# Uptime and coverage ceiling on fab-wide abatement

## 1. Result

Let a fab exhaust SF6 from its etch tools. Define three gas-weighted fractions:

- $a$, coverage: the share of exhausted SF6 that comes from tools connected to an abatement unit;
- $u$, uptime: the share of this connected gas that actually passes through a working unit;
- $d$, efficiency: the share of the treated gas that the units remove.

The emitted fraction $e$ of the exhausted SF6 is then

$$e = 1 - a\,u\,d, \qquad e \ge 1 - a\,u .$$

The product $au$ is a ceiling on the removed fraction. Raising $d$ to 1 reaches this ceiling and cannot pass it. The derivation below fixes what each weight must be, and then treats bypass events.

## 2. Premises and conventions

**Period and boundary.** The account covers a period of length $\tau$. It starts where gas leaves a tool's process pump. SF6 consumed inside the chamber is therefore not part of the exhausted gas. Every portion of gas that leaves a pump during the period is followed to its fate and booked to this period.

**Tools.** Tool $i$ exhausts SF6 at the mass rate $f_i(t)\ge 0$. The index $i$ runs over all SF6 tools of the fab.

**Connection.** The number $c_i$ is 1 if tool $i$ has an abatement unit on its exhaust line, and 0 if it has none. It is constant during the period.

**Treatment state.** For a connected tool, $s_i(t)$ is the fraction of the gas leaving at time $t$ that passes through a working unit, with $0\le s_i\le 1$. A full bypass has $s_i=0$. A unit that lets gas through while its destruction stage is off also counts as $s_i=0$.

**Removal.** Of the gas that passes through a working unit, the fraction $\eta_i(t)$ is removed, with $0\le\eta_i\le 1$. Removed means destroyed, or captured and not released.

**No other path.** SF6 that is not removed reaches the atmosphere as SF6. There are no further sinks, and no SF6 forms downstream of the pumps.

**Units of account.** The account is kept in mass. Amount of substance, or mass times a fixed warming factor, multiplies every SF6 term by the same constant. This constant cancels in each ratio, so $a$, $u$, $d$ and $e$ keep their values. By-products of destruction are separate species and would need entries of their own.

## 3. Four masses

Integrate the rates over the period and sum over tools.

Exhausted mass:
$$G=\sum_i\int_0^\tau f_i\,dt .$$

Connected mass:
$$A=\sum_i c_i\int_0^\tau f_i\,dt .$$

Treated mass:
$$W=\sum_i c_i\int_0^\tau f_i s_i\,dt .$$

Removed mass:
$$D=\sum_i c_i\int_0^\tau f_i s_i\eta_i\,dt .$$

Each integrand is the previous one times a factor between 0 and 1. Hence

$$0\le D\le W\le A\le G .$$

Take $G>0$, and first take $A>0$ and $W>0$. The three fractions of Section 1 are

$$a=\frac{A}{G},\qquad u=\frac{W}{A},\qquad d=\frac{D}{W}.$$

The ordering of the masses places each fraction between 0 and 1.

Note the three denominators. Coverage is referred to all exhausted gas, uptime to connected gas, efficiency to treated gas. Gas lost in a bypass lowers $u$ and does not enter $d$. If $d$ were referred to connected gas instead, it would already contain $u$, and the product would count the bypass twice.

## 4. Emitted fraction

By the last physical premise, SF6 that is not removed is emitted. The emitted mass is

$$E=G-D .$$

Divide by $G$ and expand the ratio $D/G$:

$$e=\frac{E}{G}=1-\frac{D}{G}
=1-\frac{A}{G}\,\frac{W}{A}\,\frac{D}{W}=1-a\,u\,d .$$

The intermediate masses cancel. No statistical independence of flow, uptime and efficiency was used; the choice of denominators does the work.

If $A=0$ or $W=0$, then $D=0$ and $e=1$. The formula gives the same value with $a=0$ or $u=0$, whatever number is assigned to an undefined later fraction.

**Three streams.** The same emission can be split by cause:

$$G-D=(G-A)+(A-W)+(W-D).$$

Division by $G$ gives

$$e=\underbrace{(1-a)}_{\text{unconnected}}+\underbrace{a(1-u)}_{\text{bypassed}}+\underbrace{au(1-d)}_{\text{passed through}} .$$

Expanding the right side gives $1-a+a-au+au-aud=1-aud$, as required.

## 5. The ceiling

The first two streams never meet a working unit. Their sum is

$$e_{\min}=(1-a)+a(1-u)=1-a\,u .$$

The third stream is non-negative because $d\le 1$. Therefore

$$e=e_{\min}+au(1-d)\ \ge\ e_{\min}.$$

Equality holds if $d=1$ or $au=0$, and in no other case.

**Condition for a target.** Let the emitted fraction be required not to exceed $e^*$, with $0\le e^*<1$. From $1-aud\le e^*$ follows, for $au>0$,

$$d\ \ge\ d^*=\frac{1-e^*}{a\,u}.$$

A permitted $d$ exists if $d^*\le 1$, that is, if $au\ge 1-e^*$. If $au<1-e^*$, no efficiency meets the target, and coverage or uptime has to change.

**Bound by the weakest factor.** All three factors are at most 1, so their product is at most the smallest of them:

$$e\ \ge\ 1-\min(a,u,d).$$

## 6. Which gap to close

Keep the exhausted mass fixed and vary one factor at a time:

$$\frac{\partial e}{\partial a}=-ud,\qquad
\frac{\partial e}{\partial u}=-ad,\qquad
\frac{\partial e}{\partial d}=-au .$$

For positive factors each magnitude equals $aud$ divided by the factor that is varied. An equal small absolute gain therefore lowers $e$ most when it is made in the smallest factor.

The same order holds for closing a whole gap. Raising $u$ to 1 lowers $e$ by $ad(1-u)$. Raising $d$ to 1 lowers it by $au(1-d)$. The difference is

$$ad(1-u)-au(1-d)=a(d-u).$$

With $a>0$ and $u<d$, treating all bypassed gas at the present efficiency saves more than perfect destruction of the gas treated now.

## 7. Gas-weighted uptime from bypass records

A unit log gives hours, whereas Section 4 needs mass. The link follows from an average over connected tool-time. For $N$ connected tools define

$$\langle x\rangle=\frac{1}{N\tau}\sum_{i:\,c_i=1}\int_0^\tau x_i(t)\,dt .$$

The time-weighted uptime is $u_t=\langle s\rangle$. The gas-weighted uptime is

$$u=\frac{W}{A}=\frac{\langle fs\rangle}{\langle f\rangle}.$$

Subtract $u_t$ and bring both terms to the same denominator:

$$u-u_t=\frac{\langle fs\rangle-\langle f\rangle\langle s\rangle}{\langle f\rangle}
=\frac{\langle (f-\langle f\rangle)(s-\langle s\rangle)\rangle}{\langle f\rangle}.$$

The numerator is the covariance of flow and treatment state. It is negative if bypass coincides with above-average flow. In that case the time log overstates $u$ and understates the emission.

**Full bypass events.** Now let $s$ be either 1 or 0. Let $\beta$ be the share of connected tool-time spent in bypass. For a tool with $K$ non-overlapping events of mean duration $\theta$, the bypass time is $K\theta$, and its own bypass share is $K\theta/\tau$.

Let $f_1>0$ be the mean flow over treated tool-time and $f_0$ the mean flow over bypass tool-time. Put $r=f_0/f_1$. Then

$$W=N\tau(1-\beta)f_1,\qquad A-W=N\tau\beta f_0 ,$$

and hence

$$u=\frac{1-\beta}{1-\beta+\beta r}.$$

Compare this with the time-weighted value $1-\beta$:

$$u-(1-\beta)=\frac{\beta(1-\beta)(1-r)}{1-\beta+\beta r}.$$

For $0<\beta<1$ there are three cases.

- $r=1$: both uptimes agree.
- $r>1$: gas-weighted uptime is the lower one.
- $r<1$: gas-weighted uptime is the higher one; for $r=0$ it equals 1.

**Permitted bypass time.** Solve the expression for $\beta$. Multiplying out gives $u-u\beta+u\beta r=1-\beta$, so

$$\beta=\frac{1-u}{1-u+ur}.$$

For $r>0$ this share falls as $u$ rises. A target $e^*$ with given $a$ and $d$ requires $u\ge u^*=(1-e^*)/(ad)$. If $u^*\le 1$, the bypass share may be at most the value of this expression at $u=u^*$. If $u^*>1$, the target is out of reach at these values of $a$ and $d$.

## 8. Pooling unlike units

Let connected unit $j$ receive the share $w_j$ of the connected gas, with $\sum_j w_j=1$. Let its own gas-weighted uptime be $u_j$ and its own treated-gas efficiency $d_j$. Summing treated and removed masses gives

$$u=\sum_j w_ju_j,\qquad d=\frac{\sum_j w_ju_jd_j}{\sum_j w_ju_j}.$$

The weight of $d_j$ is $w_ju_j$, the treated gas. Suppose that the average $\bar d=\sum_j w_jd_j$ is used in its place. The removed share of connected gas is

$$ud=\sum_j w_ju_jd_j=u\bar d+\sum_j w_j(u_j-u)(d_j-\bar d).$$

The last sum is a covariance between units. If efficient units are also the ones with high uptime, it is positive, and $1-au\bar d$ overstates the emission. For two units with shares $w$ and $1-w$ it reduces to

$$w(1-w)(u_1-u_2)(d_1-d_2).$$

Periods pool by the same rule. Masses $G$, $A$, $W$ and $D$ are summed first, and the ratios are formed afterwards.

## 9. Stopping the gas during bypass

An interlock can stop the SF6 flow whenever a unit is bypassed. Take full bypass events and an interlock without delay. Flow in the treated state, flow of unconnected tools and efficiencies stay unchanged. The case needs care, because the exhausted mass changes as well.

The avoided mass is the whole bypassed stream:

$$B=A-W=a(1-u)\,G .$$

The new exhausted mass is $G'=G-B=G\,[1-a(1-u)]$. Treated and removed masses remain $W=auG$ and $D=audG$. With $G'>0$, the new emitted fraction is

$$e'=1-\frac{D}{G'}=1-\frac{a\,u\,d}{1-a(1-u)} .$$

Its lower limit follows with $d=1$:

$$e'_{\min}=\frac{1-a(1-u)-au}{1-a(1-u)}=\frac{1-a}{1-a(1-u)} .$$

All gas from connected tools is now treated, so the new uptime is 1. The remaining floor consists of unconnected gas, referred to the smaller exhausted mass.

In mass, the interlock saves $a(1-u)G$. Perfect destruction without an interlock saves $au(1-d)G$. For $a>0$ the interlock saves more if

$$1-u>u(1-d),\qquad\text{that is, if}\qquad u(2-d)<1 .$$

For a target $e^*$, the condition $e'\le e^*$ gives the efficiency needed with the interlock, provided $au>0$:

$$d'^*=(1-e^*)\,\frac{1-a(1-u)}{a\,u} .$$

## 10. Illustration: SF6 etch tools with frequent bypass events

**Model fab.** The account covers 3 × 10⁷ s of gas-on time per tool. Groups 1 and 2 are connected, group 3 is not. Flows are SF6 mass rates at the pump outlet. Flows and event counts are given conditions of the exercise. The removal efficiencies are assumed: 0.96 for group 1 and 0.90 for group 2. All results belong to this model fab.

| Per tool, unless stated | Group 1 | Group 2 | Group 3 |
|---|---|---|---|
| Number of tools in group | 12 | 8 | 2 |
| Normal flow (kg/s) | 6 × 10⁻⁶ | 9 × 10⁻⁶ | 4 × 10⁻⁶ |
| Flow during bypass (kg/s) | 9 × 10⁻⁶ | 9 × 10⁻⁶ | – |
| Bypass events | 300 | 150 | – |
| Mean event duration (s) | 10⁴ | 8 × 10³ | – |

**Masses.** For a connected group, treated mass is tool number times normal flow times the time outside bypass. Bypassed mass is tool number times bypass flow times event count times mean duration.

- Group 1: 1944 kg treated, 324 kg bypassed.
- Group 2: 2074 kg treated, 86.4 kg bypassed.
- Group 3: 240 kg unconnected.

The sum is $G=$ 4668 kg.

**Fractions.** The definitions of Section 3 give

- $a=$ 0.949,
- $u=$ 0.907,
- $d=$ 0.929, weighted by treated gas.

The emitted fraction is $e=1-aud=$ 0.200, or 936 kg of SF6. Its three streams are:

| Stream | Fraction of $G$ | Mass (kg) |
|---|---|---|
| Unconnected | 0.0514 | 240 |
| Bypassed | 0.0879 | 410 |
| Passed through | 0.0611 | 285 |

**Ceiling.** Perfect destruction would leave $1-au=$ 0.139. A target of $e^*=$ 0.10 lies below this floor. The formal requirement is $d^*=$ 1.05, which exceeds 1, so no efficiency meets the target.

**Time log.** Over connected tool-time the uptime is 0.924, higher than the gas-weighted $u$. Used in place of $u$, it would give an emitted fraction of 0.186 and thus understate the emission.

**Interlock.** Stopping SF6 during bypass avoids 410 kg. Perfect destruction without the interlock would avoid 285 kg, which is less. With the interlock and the present efficiencies, the emitted fraction is $e'=$ 0.123, still above the target. The floor drops to 0.0564, below the target. The target is then reached at a treated-gas efficiency of $d'^*=$ 0.954, compared with the present 0.929. Removing the bypassed stream has turned an impossible efficiency requirement into a possible one.

Without and with the interlock, the emitted fraction of the model fab is plotted against the treated-gas efficiency $d$, with $a=$ 0.949 and the pre-interlock uptime $u=$ 0.907 held fixed. Without the interlock the line stays above the target all the way to $d=1$, where it ends at the floor of 0.139. With the interlock it lies lower throughout and crosses the target at $d=$ 0.954, to the right of the present efficiency.

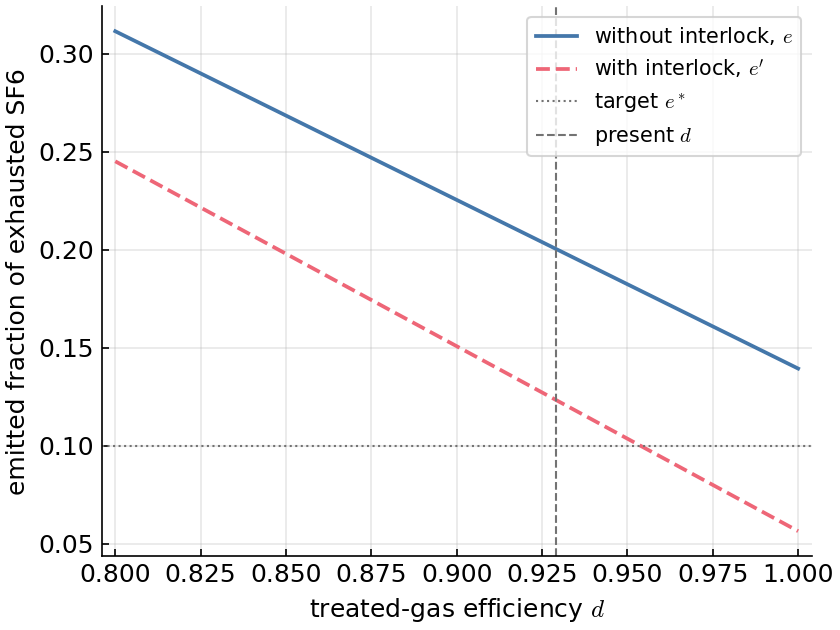

